# Sol fraction and initial slope of the gel curve

In the model of a negative-tone cage resist used on this page, exposure links cages to one another and development removes the clusters that have stayed finite. We derive the soluble fraction as a function of the conversion, the threshold at which an insoluble gel appears, and the slope with which the gel curve leaves that threshold.

## Premises and notation

1. **Identical cages.** Every cage has $f$ equivalent link sites, where $f$ is an integer and $f\ge 3$. All cages have the same mass, and linking does not change it.
2. **No rings.** Each site faces one site of a neighbouring cage, and the two form a potential link. The cages and their potential links make up an infinite tree in which every cage has $f$ neighbours (a Bethe lattice). Cutting any potential link therefore separates the tree into two parts with no cage in common.
3. **Independent links.** Each potential link is formed with the same probability $p$, independently of all the others, with $0<p\le 1$. Since every site belongs to one potential link, $p$ is also the expected fraction of sites that have reacted. We call it the *conversion*.
4. **Development.** A cluster is a maximal set of cages joined by formed links. The developer removes every finite cluster (the *sol*) and leaves every infinite cluster (the *gel*).

The sol fraction $S$ is the probability that a chosen cage belongs to a finite cluster. By premises 1 to 3 it is the same for every cage, and because the masses are equal we identify it with the soluble mass fraction of the film. The gel fraction is $G=1-S$, and the *gel curve* is $G$ as a function of $p$. The results below hold under these four premises; Step 6 adds a fifth to bring in the dose.

## Step 1: the probability that a branch is finite

Take a cage and cut one of its $f$ potential links. The part of the tree that contains this cage is a *branch*, and the cage is its *first cage*. The first cage has $f-1$ onward potential links. Each leads to the first cage of a smaller branch, which has the same structure as the original one.

Let $u_n$ be the probability that no cage $n$ links away from the first cage, within the branch, is joined to it by formed links. The first cage is at distance zero from itself, so $u_0=0$.

For the cluster to miss distance $n+1$, each of the $f-1$ onward directions has to fail. One direction fails in either of two mutually exclusive ways:

- the link is not formed, with probability $1-p$;
- the link is formed, but the cluster in the branch behind it misses distance $n$, with probability $p\,u_n$.

Different directions share no links (premise 2), so they fail independently (premise 3) and their probabilities multiply:

$$u_{n+1}=\varphi(u_n),\qquad \varphi(v)=(1-p+pv)^{f-1}. \tag{1}$$

There are finitely many cages at each distance, so a cluster is finite precisely when it misses some distance. A cluster that misses distance $n$ also misses every greater distance. The sequence $u_n$ is therefore non-decreasing and bounded by 1, and its limit $u$ is the probability that the cluster of the first cage within the branch is finite. Since $\varphi$ is continuous, we can take the limit in (1):

$$u=(1-p+pu)^{f-1}. \tag{2}$$

Equation (2) is satisfied by $u=1$ at every $p$, so we need a rule for choosing among its roots. Let $r$ be any root in $[0,1]$. We have $u_0=0\le r$. Because $\varphi$ is increasing on $[0,1]$, the inequality $u_n\le r$ implies $u_{n+1}=\varphi(u_n)\le\varphi(r)=r$. By induction $u_n\le r$ for all $n$, and hence $u\le r$. **The probability $u$ is the smallest root of (2) in the interval $[0,1]$.**

## Step 2: the sol fraction

Now take a cage with none of its potential links cut. The probability that one given direction does not lead to an infinite cluster is

$$q=1-p+pu, \tag{3}$$

since the link is either absent or present with a finite cluster behind it. The cage belongs to the sol when this happens in all $f$ directions. These are independent, so

$$\boxed{S=q^{f}=(1-p+pu)^{f}} \tag{4}$$

The exponent is $f$ in (4) and $f-1$ in (2) because a cage reached along a link has one site taken up by that link, whereas the chosen cage has all $f$ sites open to it.

## Step 3: the threshold

Equations (2) and (3) give $u=q^{f-1}$. Putting this back into (3) yields an equation for $q$:

$$1-q=p\,\bigl(1-q^{f-1}\bigr). \tag{5}$$

Conversely, any root $q$ of (5) in $[0,1]$ gives a root $u=q^{f-1}$ of (2) in $[0,1]$. This correspondence preserves order, so we want the smallest root of (5) in $[0,1]$.

The geometric sum lets us factor out the root $q=1$. With

$$h(q)=1+q+\dots+q^{f-2},\qquad 1-q^{f-1}=(1-q)\,h(q),$$

equation (5) becomes

$$(1-q)\,\bigl[1-p\,h(q)\bigr]=0. \tag{6}$$

For $f\ge3$ the polynomial $h$ increases strictly on $[0,1]$, from $h(0)=1$ to $h(1)=f-1$. The equation $h(q)=1/p$ therefore has one root in $[0,1)$ if $1/p<f-1$, and none there otherwise. This defines the critical conversion

$$p_c=\frac{1}{f-1}. \tag{7}$$

For $p\le p_c$ the smallest root is $q=1$, so $S=1$ and the whole film dissolves. For $p>p_c$ the smallest root lies below 1, so $S<1$ and a gel remains. The product $(f-1)p$ is the mean number of formed onward links of a cage reached along a link, and (7) says that the gel appears when this mean exceeds one.

Above threshold, (4) and (6) give the gel curve in parametric form:

$$p=\frac{1}{h(q)},\qquad G=1-q^{f},\qquad 0\le q<1. \tag{8}$$

As $q$ falls from 1 to 0, $p$ rises continuously from $p_c$ to 1 and $G$ rises continuously from 0 to 1. The gel curve thus starts without a jump and increases strictly above threshold.

## Step 4: closed form for three link sites

For $f=3$ we have $h(q)=1+q$ and $p_c=1/2$. The condition $p(1+q)=1$ gives $q=(1-p)/p$, which is below 1 for $p>1/2$. Then

$$u=\left(\frac{1-p}{p}\right)^{2},\qquad S=\left(\frac{1-p}{p}\right)^{3}\qquad\text{for } p>\tfrac12 . \tag{9}$$

## Step 5: the initial slope

Measure the distance from threshold by

$$\varepsilon=(f-1)p-1=\frac{p}{p_c}-1,$$

and write $x=1-q$. By Step 3, $x\to0$ as $\varepsilon\to0$ from above, so we expand in $x$. The binomial theorem gives

$$h(1-x)=\frac{1-(1-x)^{f-1}}{x}=(f-1)\left[1-\frac{f-2}{2}\,x+\frac{(f-2)(f-3)}{6}\,x^{2}+O(x^{3})\right].$$

From (8), $1+\varepsilon=(f-1)/h$, which is the reciprocal of the square bracket. We use $(1-ax+bx^2)^{-1}=1+ax+(a^2-b)x^2+O(x^3)$, in which

$$a^2-b=\frac{(f-2)^2}{4}-\frac{(f-2)(f-3)}{6}=\frac{f(f-2)}{12}.$$

The result is

$$\varepsilon=\frac{f-2}{2}\,x+\frac{f(f-2)}{12}\,x^{2}+O(x^{3}). \tag{10}$$

The linear coefficient is nonzero because $f\ge3$, so the inverse function theorem allows the series to be inverted. Rearranged, (10) reads $x=2\varepsilon/(f-2)-fx^2/6+O(x^3)$. Substituting the leading term into the quadratic one gives

$$x=\frac{2\varepsilon}{f-2}-\frac{2f\,\varepsilon^{2}}{3(f-2)^{2}}+O(\varepsilon^{3}). \tag{11}$$

The gel fraction is $G=1-(1-x)^f=fx-\tfrac12f(f-1)x^2+O(x^3)$. Inserting (11),

$$G=\frac{2f\,\varepsilon}{f-2}-\left[\frac{2f^{2}}{3}+2f(f-1)\right]\frac{\varepsilon^{2}}{(f-2)^{2}}+O(\varepsilon^{3}).$$

The square bracket equals $2f(4f-3)/3$, and so, for $\varepsilon\to0$ from above,

$$\boxed{G=\frac{2f}{f-2}\,\varepsilon\left[1-\frac{4f-3}{3(f-2)}\,\varepsilon+O(\varepsilon^{2})\right]} \tag{12}$$

The leading term, $2f\varepsilon/(f-2)$, is the tangent to the gel curve at threshold. The quadratic term is negative, so the curve bends below this tangent as it leaves the threshold. Since $d\varepsilon/dp=f-1$, the initial slopes are

$$\left.\frac{dG}{d\varepsilon}\right|_{0^+}=\frac{2f}{f-2},\qquad \left.\frac{dG}{dp}\right|_{p_c^+}=\frac{2f(f-1)}{f-2}. \tag{13}$$

Below threshold the slope is zero, so the gel curve has a corner at $p_c$.

For $f=3$ we can check (12) against (9). There $p=(1+\varepsilon)/2$, and

$$G=1-\left(\frac{1-\varepsilon}{1+\varepsilon}\right)^{3}=6\varepsilon-18\varepsilon^{2}+O(\varepsilon^3),$$

which agrees with both terms of (12).

## Step 6: the slope on a dose axis

As a fifth premise, assume that links form by first-order kinetics in the dose $D$, so that $dp/dD=(1-p)/D_0$ with a constant $D_0$ and with $p=0$ at zero dose. Integration gives $p=1-e^{-D/D_0}$. Setting $p=p_c$, with $1-p_c=(f-2)/(f-1)$, gives the gel dose

$$D_g=D_0\ln\frac{f-1}{f-2}. \tag{14}$$

By the chain rule, $dG/d\ln D=(dG/dp)\,(1-p)\,D/D_0$. At threshold, with (13) and (14),

$$\left.\frac{dG}{d\ln D}\right|_{D_g^+}=\frac{2f(f-1)}{f-2}\cdot\frac{f-2}{f-1}\cdot\ln\frac{f-1}{f-2}=2f\ln\frac{f-1}{f-2}. \tag{15}$$

The constant $D_0$ has cancelled, so the initial slope against the natural logarithm of the dose is fixed by the functionality.

## Numerical illustration: twelve-functional tin-oxo cages

Model a film of tin-oxo cages as units with $f=12$ link sites that obey the five premises; the numbers that follow are those of this model. The critical conversion is $p_c=1/11=0.0909$. We expose to twice this value, so that $p=2/11=0.182$ and $\varepsilon=1$. The dose required is $D/D_g=\ln(1-p)/\ln(1-p_c)=2.11$ times the gel dose.

Equation (2) becomes

$$u=\left(\frac{9+2u}{11}\right)^{11}.$$

Iterating (1) from $u_0=0$ gives $u_1=0.1100$, $u_2=0.1435$, $u_3=0.1553$ and $u_4=0.1598$. The sequence rises towards the smallest root in $[0,1]$, from which the other quantities follow.

| Quantity | Equation | Value |
|---|---|---|
| Probability of a finite branch, $u$ | (2) | 0.1625 |
| Probability that one direction does not lead to gel, $q$ | (3) | 0.8477 |
| Sol fraction, $S$ | (4) | 0.138 |
| Gel fraction, $G$ | (8) | 0.862 |
| Initial slope $dG/d\varepsilon$ | (13) | 2.40 |
| Initial slope $dG/dp$ | (13) | 26.4 |
| Initial slope $dG/d\ln D$ | (15) | 2.29 |

For these cages (12) reads $G=2.40\,\varepsilon\,[1-1.50\,\varepsilon+O(\varepsilon^2)]$, and the quadratic term reaches one tenth of the linear term in magnitude at $\varepsilon=0.0667$. Carried out to $\varepsilon=1$, the tangent would give a gel fraction of 2.40, which exceeds 1, so the value at twice the critical conversion has to be taken from (2) and (4).

The gel fraction stays at zero up to the threshold, turns a corner there and then bends below its tangent, as the plot of $G$ against $\varepsilon$ for $f=12$ shows. The tangent and the second-order expansion (12) follow the full curve (8) only close to threshold. The tangent passes $G=1$ at $\varepsilon=0.417$ and the second-order expansion turns over at $\varepsilon=0.333$, whereas the full curve keeps rising between the two.

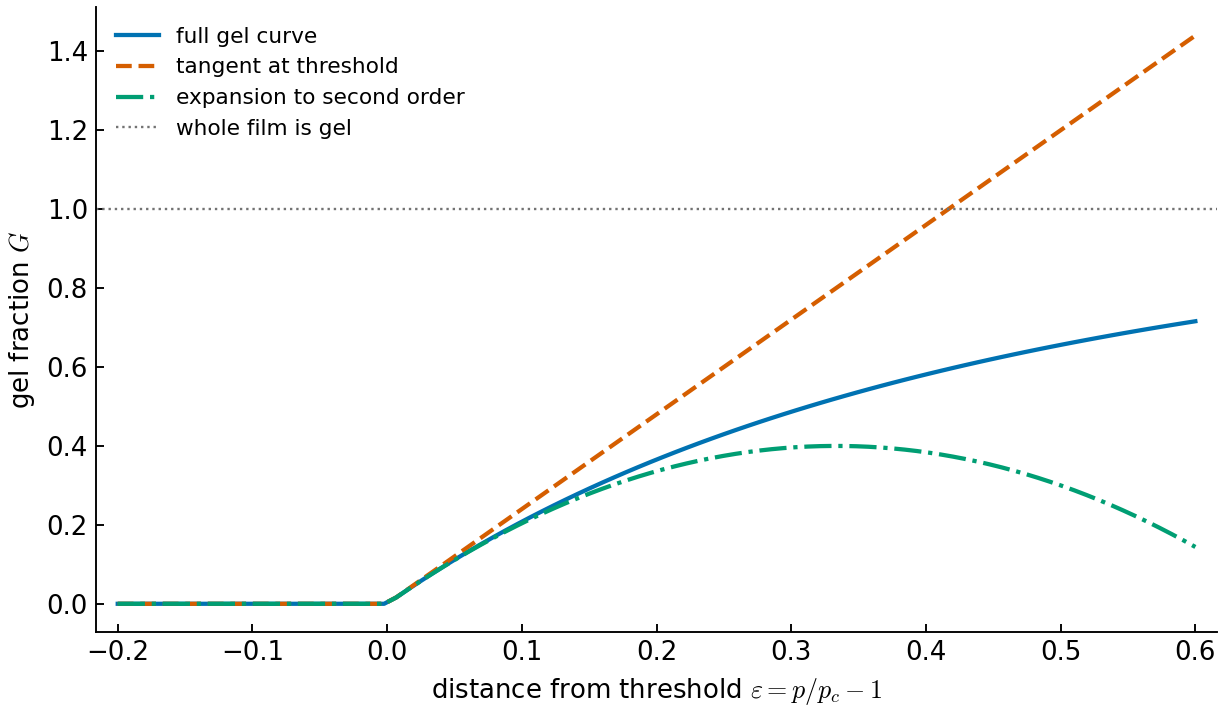

The developer removes 13.8 % of the model film and leaves 86.2 %. Cages with no formed link make up a fraction $(1-p)^f=0.0900$ of the film, which is 65.3 % of the dissolved mass; the rest of the sol consists of finite clusters of two or more cages.